\textbf{Question.} For a two-electron $1s^2$ ground state, why does the error of configuration interaction with orbital angular momenta $l\le L$ fall as $(L+1)^{-3}$? What is the next term, how do both scale with nuclear charge $Z$, and where do they cross for H$^-$?

\textbf{Answer.} Use atomic units and the nonrelativistic fixed-nucleus Hamiltonian $H$. Let $\Psi(r_1,r_2,s)$, with $s=r_{12}$, be the normalised bound ground state, $E$ its energy, and $E_L$ the variational energy with a complete radial basis. Assume $n=L+1\gg1$, and that near coalescence $\Psi$ is a smooth function plus $s$ times another. Kato's cusp condition makes the leading nonsmooth part $\Psi(r,r,0)\,s/2$, with $r=(r_1+r_2)/2$.

\textbf{Dimensional analysis.} A trial function $\Psi-\delta$ has energy error $\langle\delta|H-E|\delta\rangle/\|\Psi-\delta\|^2$, and $\delta$ contains all waves $l>L$. Near coalescence the relative coordinates are flat, with $z=r_1-r_2$ and transverse wavenumber $k=(l+\frac12)/r$. The midpoint rule turns the sum over $l>L$ into an integral over $k>q=n/r$.

With $1/q$ as its length scale, the omitted part of $s/2$ has kinetic energy $\propto q^{-3}$, repulsion $\propto q^{-4}$ and squared norm $\propto q^{-5}$. Nuclear attraction and $E$ therefore enter at order $n^{-5}$. So do curvature and amplitude variations, whose linear terms vanish by exchange symmetry, and relaxation of the retained waves, which is second order in $1/s$.

\textbf{Coefficients.} The transverse Fourier transform of $1/s$ is $2\pi e^{-k|z|}/k$. Since $\nabla^2(s/2)=1/s$, that of $s/2$ is $g_k=-\pi(1+k|z|)e^{-k|z|}/k^3$. With reduced mass $\frac12$ and $p=|\mathbf k-\mathbf k'|$, the kinetic energy and repulsion are
\begin{equation}
\begin{aligned}
\int_{k>q}\frac{d^2k}{(2\pi)^2}\int dz\,\left[(\partial_zg_k)^2+k^2g_k^2\right]&=\frac{\pi}{2q^3},\\
\int_{k,k'>q}\frac{d^2k\,d^2k'}{(2\pi)^4}\int dz\,g_kg_{k'}\frac{2\pi e^{-p|z|}}{p}&=\frac{G(1)}{2q^4}.
\end{aligned}
\end{equation}
Here, with wavenumber ratio $t\le1$, $w^2=1+t^2-2t\cos\phi$, $S=1+t+w$ and $a=1+\tau$,
\begin{equation}
\begin{aligned}
G(\tau)&=\int_0^\tau t^2dt\int_0^\pi\frac{d\phi}{w}\left(\frac1S+\frac{1+t}{S^2}+\frac{2t}{S^3}\right)\\
&=\left(50-8a-3a^2-\frac9a+\frac2{a^2}\right)\frac{\mathbf E}{15}-(1-\tau^2)\left(24+\frac7a+\frac1{a^2}\right)\frac{\mathbf K}{15},
\end{aligned}
\end{equation}
where $\mathbf K,\mathbf E$ are complete elliptic integrals of modulus $\tau$. Thus $G(1)=6/5$. Integrating with weight $4\pi r^2|\Psi(r,r,0)|^2$ gives Hill's theorem:
\begin{equation}
\begin{gathered}
E_L-E=C_1n^{-3}+C_2n^{-4}+O(n^{-5}),\\
C_1=2\pi^2\int_0^\infty|\Psi(r,r,0)|^2r^5dr,\qquad
C_2=\frac{12\pi}{5}\int_0^\infty|\Psi(r,r,0)|^2r^6dr.
\end{gathered}
\end{equation}
Differencing the series, with $\lambda=L+\frac12$,
\begin{equation}
E_L-E_{L-1}=-3C_1\lambda^{-4}-4C_2\lambda^{-5}+O(\lambda^{-6}).
\end{equation}

\textbf{Crossover.} The two error terms cross at $n_*=C_2/C_1$. Because $|\Psi|^2$ scales as length$^{-6}$, dilating $\Psi$ leaves $C_1$ unchanged, while $n_*$ grows with the size. Inverting the series, a small error $\varepsilon$ requires
\begin{equation}
n=(C_1/\varepsilon)^{1/3}+n_*/3+O(\varepsilon^{1/3}).
\end{equation}

\textbf{Three-term model.} The numbers below belong to the Hylleraas function
\begin{equation}
\Psi=\frac{\kappa^3e^{-\kappa r}}{\pi\sqrt{2N}}\left(1+x\kappa s+y\kappa^2z^2\right),\qquad
C_1=\frac{15}{8N},\qquad n_*=\frac{18}{5\pi\kappa}.
\end{equation}
Its energy is $\mathcal E=[\kappa^2T-\kappa(ZU-V)]/N$, with norm, kinetic, attraction and repulsion integrals
\begin{equation}
\begin{aligned}
N&=32+280x+384y+768x^2+2464xy+4608y^2,\\
T&=8+50x+96y+128x^2+584xy+1920y^2,\\
U&=32+240x+384y+576x^2+2240xy+4608y^2,\\
V&=10+64x+72y+140x^2+384xy+624y^2.
\end{aligned}
\end{equation}
The optimum $\kappa=(ZU-V)/(2T)$ gives $\mathcal E=-(ZU-V)^2/(4TN)$.

\textbf{Large $Z$.} For $x,y=O(1/Z)$,
\begin{equation}
\mathcal E=-\left(Z-\tfrac5{16}\right)^2+Z^2\left(\tfrac{39}{16}x^2+10xy+96y^2\right)-Z\left(\tfrac{11}{16}x+3y\right)+O(1/Z).
\end{equation}
The minimum lies at $x=0.122/Z$, $y=0.00927/Z$, so
\begin{equation}
C_1=\frac{15}{256}\left(1-\frac{1.18}{Z}+\dots\right),\qquad
n_*=\frac{9}{5\pi Z}\left(1+\frac{0.160}{Z}+\dots\right).
\end{equation}
The cubic term saturates, and the quartic term vanishes as $1/Z$.

\textbf{Small $Z$.} The model binds, $\mathcal E<-Z^2/2$, down to the smallest positive value of $V/(U-\sqrt{2TN})$, namely $Z=0.926$. There the crossover remains finite, $n_*=0.836$.

\textbf{H$^-$.} Minimising at $Z=1$ gives $\kappa=1.54$, $x=0.207$, $y=0.0527$ and $\mathcal E=-0.5253$ hartree. Hence $C_1=0.0103$ hartree, $C_2=0.0076$ hartree and $n_*=0.745$.

Since $n_*<1$, the cubic term is the larger of the two even at $L=0$. The quartic term is below a tenth of it from $L=7$ onward. An error of 0.00001 hartree requires $n\approx10.3$, that is, $L=10$.

Compared with the cubic term $C_1n^{-3}$, the quartic term $C_2n^{-4}$ is larger only below $n_*=0.745$, as the logarithmic plot of both terms and their sum shows for the three-term model of H$^-$ ($Z=1$). This crossing is formal, since it lies below the smallest basis, $n=1$, and the series assumes $n\gg1$. With growing $n$ the sum approaches the cubic line, and it reaches $\varepsilon=0.00001$ hartree at $n\approx10.3$.

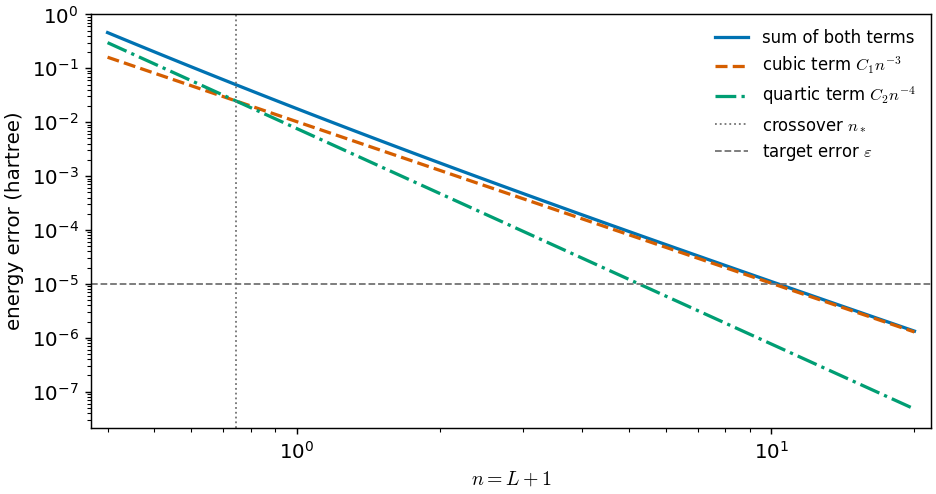

